\appendix
\section{Limits and scaling of identical-particle scattering}

\subsection{Selection rule and cross sections}

Consider two identical nonrelativistic particles of mass $m$ and spin $s$, with relative orbital angular momentum $L$ and total spin $S$. Exchange reverses the relative coordinate, giving a factor $(-1)^L$, and multiplies the spin state by $(-1)^{2s-S}$, by the symmetry of the Clebsch--Gordan coefficients. The spin--statistics theorem requires the product to be $(-1)^{2s}$. Since $S$ is an integer,
\begin{equation}
(-1)^{L+S}=1
\end{equation}
for bosons and fermions alike. Two particles in the same spin state have a symmetric spin function, so bosons then have even $L$ and fermions odd $L$.

Let the interaction be central, elastic, spin independent and of finite range. With collision energy $E=\hbar^2k^2/m$ and $l\equiv L$, the unsymmetrised amplitude is $f(\theta)=k^{-1}\sum_l(2l+1)e^{i\delta_l}\sin\delta_l\,P_l(\cos\theta)$. The combination $f(\theta)\pm f(\pi-\theta)$ doubles the allowed waves and cancels the others. Integrating its squared modulus over a hemisphere counts each collision once:
\begin{equation}
\sigma_\pm=\frac{8\pi}{k^2}\sum_{l\ \mathrm{even/odd}}(2l+1)\sin^2\delta_l .
\label{eq:sigma}
\end{equation}
Here $\sigma_+$ applies to polarised bosons and $\sigma_-$ to polarised fermions.

Spin exchange has trace $2s+1$ in a space of dimension $(2s+1)^2$, so unpolarised particles have
\begin{equation}
\sigma=\frac{\sigma_++\sigma_-}{2}+\frac{(-1)^{2s}}{2s+1}\,\frac{\sigma_+-\sigma_-}{2}.
\end{equation}
This equals $\sigma_+$ at $s=0$, and its exchange term falls as $1/(2s+1)$ at large spin.

\subsection{Model and dimensional analysis}

Take an impenetrable core of radius $R$, with free motion outside. The reduced radial functions obey $u_l(R)=0$ for $l\ge1$ and $u_0(R)=(R-a)u_0'(R)$. At zero energy $u_0\propto r-a$, so $a$ is the scattering length. By dimensional analysis, $\sigma_\pm/R^2$ depends on two variables, $x=kR$ and $q=ka$. Matching to free waves gives, modulo $\pi$,
\begin{equation}
\delta_0=-x+\arctan(x-q),\qquad
\tan\delta_l=\frac{j_l(x)}{y_l(x)}\quad(l\ge1),
\label{eq:phases}
\end{equation}
with spherical Bessel functions $j_l$ and $y_l$, where $y_0=-\cos x/x$.

\subsection{Low energy}

At fixed $a\ne0$, $\delta_0=-ka+k^3(a-R)^3/3+O(k^5)$. The higher phases start as $\delta_l\simeq-x^{2l+1}/[(2l+1)!!\,(2l-1)!!]$, and $\delta_1=\arctan x-x=-x^3/3+x^5/5+\dots$ Equation~\eqref{eq:sigma} becomes
\begin{equation}
\sigma_+=8\pi a^2\left[1-\beta k^2+O(k^4)\right],\qquad
\beta=\frac{a^2}{3}+\frac{2(a-R)^3}{3a},
\label{eq:low}
\end{equation}
\begin{equation}
\sigma_-=\frac{8\pi}{3}R^2x^4\left[1-\frac65x^2+O(x^4)\right].
\end{equation}
Thus $\sigma_-/\sigma_+\simeq(R/a)^2x^4/3$ vanishes as $E^2$. For polarised bosons the $p$ wave is absent, and the first anisotropic wave, $l=2$, adds $8\pi R^2x^8/405$. We place the crossover of wave $l$ at $x^2=l(l+1)$, where $E$ equals the centrifugal energy at the core.

\subsection{Small and large scattering length}

For $|a|\ll R$ and $x\ll1$, $\delta_0\simeq-q-x^3/3$. The law $8\pi a^2$ therefore requires $|a|\gg Rx^2/3$. At $a=0$, $\delta_0=\delta_1$ and $\sigma_+\simeq\sigma_-/3$.

For general $a$, Eq.~\eqref{eq:phases} gives
\begin{equation}
\sin^2\delta_0=\frac{[(q-x)\cos x+\sin x]^2}{1+(q-x)^2},
\end{equation}
which approaches $\cos^2x+q^{-1}\sin2x$ as $|q|\to\infty$. In the zero-range limit, $x\to0$ at fixed $q$, the higher waves vanish and
\begin{equation}
\sigma_+=\frac{8\pi a^2}{1+q^2}=
\begin{cases}
8\pi a^2\,(1-q^2+\dots), & |q|\ll1,\\
(8\pi/k^2)\,(1-q^{-2}+\dots), & |q|\gg1.
\end{cases}
\end{equation}
The leading terms cross at $|q|=1$, where $\sigma_+$ is half of either.

\subsection{High energy}

For $x\gg1$ the $s$ wave contributes at most $8\pi R^2/x^2$, so $a$ drops out at the orders kept below. Waves with $l<x$ have $\sin^2\delta_l$ averaging to $1/2$, which gives $2\pi R^2$ for either parity.

Near the edge, put $l+1/2=x+(x/2)^{1/3}z$. The Airy limit of the Bessel functions gives $\tan\delta_l\simeq-\mathrm{Ai}(z)/\mathrm{Bi}(z)$. Replacing the sum by an integral adds $2\pi R^2Cx^{-2/3}$, with
\begin{equation}
C=2^{5/3}\int_{-\infty}^{\infty}\left[\frac{\mathrm{Ai}^2(z)}{\mathrm{Ai}^2(z)+\mathrm{Bi}^2(z)}-\frac{\Theta(-z)}{2}\right]dz ,
\end{equation}
where $\Theta$ is the unit step. Quadrature gives $C$ = 0.996.

The difference $\sigma_+-\sigma_-$ is an alternating sum. With Abel summation, $\sum_l(-1)^l(2l+1)=0$, leaving $-(4\pi/k^2)\,\mathrm{Re}\sum_l(-1)^l(2l+1)e^{2i\delta_l}$. Its phase is stationary at small $l$, where $\delta_l\simeq-x+l\pi/2-\lambda/(2x)$ with $\lambda=l(l+1)$. The sum tends to $e^{-2ix}\int_0^\infty e^{-i\lambda/x}d\lambda=-ixe^{-2ix}$, so
\begin{equation}
\sigma_\pm=2\pi R^2\left[1+Cx^{-2/3}\pm\frac{\sin2x}{x}+\dots\right].
\end{equation}
The relative difference between polarised bosons and polarised fermions thus decays with an envelope proportional to $E^{-1/2}$.

\subsection{Numbers for spin-polarised $^{87}$Rb}

A $^{87}$Rb atom contains an even number of fermions and is a boson; $s$ stands for its total angular momentum. Take $m$ = 86.909 amu and the assumed model parameters $a$ = 5 nm and $R$ = 2 nm. All values below belong to this model.

The threshold cross section is $8\pi a^2$ = 628 nm$^2$. The correction in Eq.~\eqref{eq:low} reaches one per cent at $E/k_B$ = 0.00468 mK. The scale $q=1$ lies at 0.223 mK, the $s$-wave cross section falls to half its threshold value at 0.386 mK, and the $d$-wave crossover $x^2=6$ lies at 8.37 mK. At fixed $a/R$, each of these energies scales as $\hbar^2/(ma^2)$.

The table evaluates Eqs.~\eqref{eq:sigma} and \eqref{eq:phases} through $l=13$; $\sigma_-$ refers to fermions with the same mass and interaction.

\begin{center}
\begin{tabular}{ccccc}
\hline
$E/k_B$ (mK) & $x$ & $\sigma_+/8\pi a^2$ & $d$-wave share of $\sigma_+$ & $\sigma_-/\sigma_+$\\
\hline
0.001 & 0.0268 & 0.998 & 1.04 × 10⁻¹⁶ & 2.74 × 10⁻⁸\\
0.1 & 0.268 & 0.817 & 1.23 × 10⁻⁸ & 3.08 × 10⁻⁴\\
1 & 0.847 & 0.216 & 3.35 × 10⁻⁴ & 0.0638\\
10 & 2.68 & 0.0515 & 0.747 & 1.38\\
\hline
\end{tabular}
\end{center}

In the first row $\sigma_+$ is within one per cent of $8\pi a^2$. In the third it has fallen below half that value while the $d$ wave carries less than one per cent, so the law $8\pi a^2$ is lost through the energy dependence of the $s$ wave. In the last row, above its crossover, the $d$ wave carries more than half of $\sigma_+$.

The plot below shows $\sigma_+$ and $\sigma_-$ in units of $8\pi a^2$ against energy for $a$ = 5 nm and $R$ = 2 nm, together with the $s$-wave part of $\sigma_+$ and the zero-range limit $1/(1+q^2)$. The boson cross section leaves its threshold value around $q=1$ and follows the $s$ wave until that wave nears its zero at $\delta_0=-\pi$, where the $d$ wave fills in a minimum that the zero-range limit lacks. The fermion cross section rises as $E^2$ at low energy and exceeds $\sigma_+$ around this minimum.

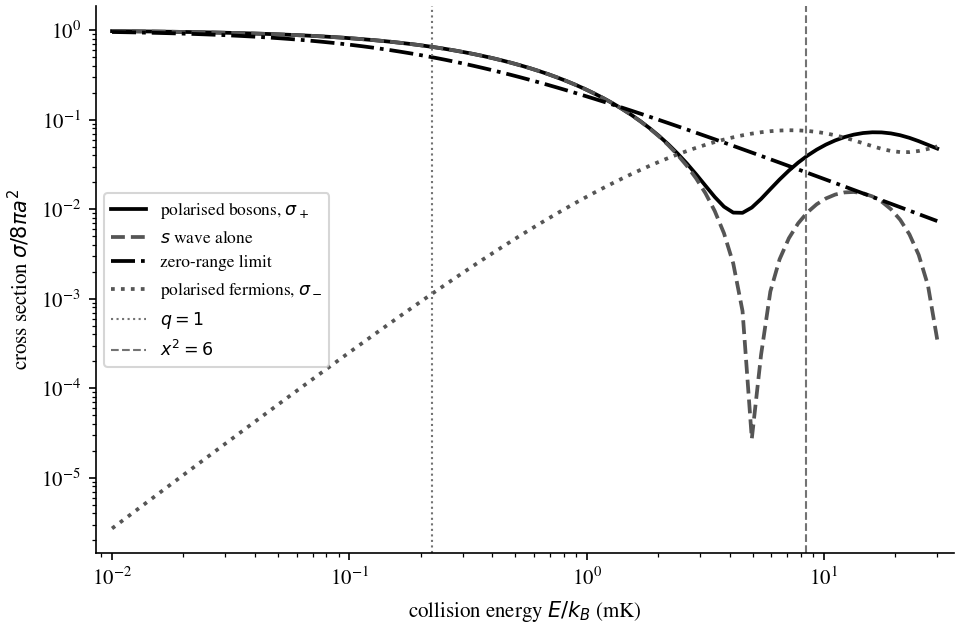

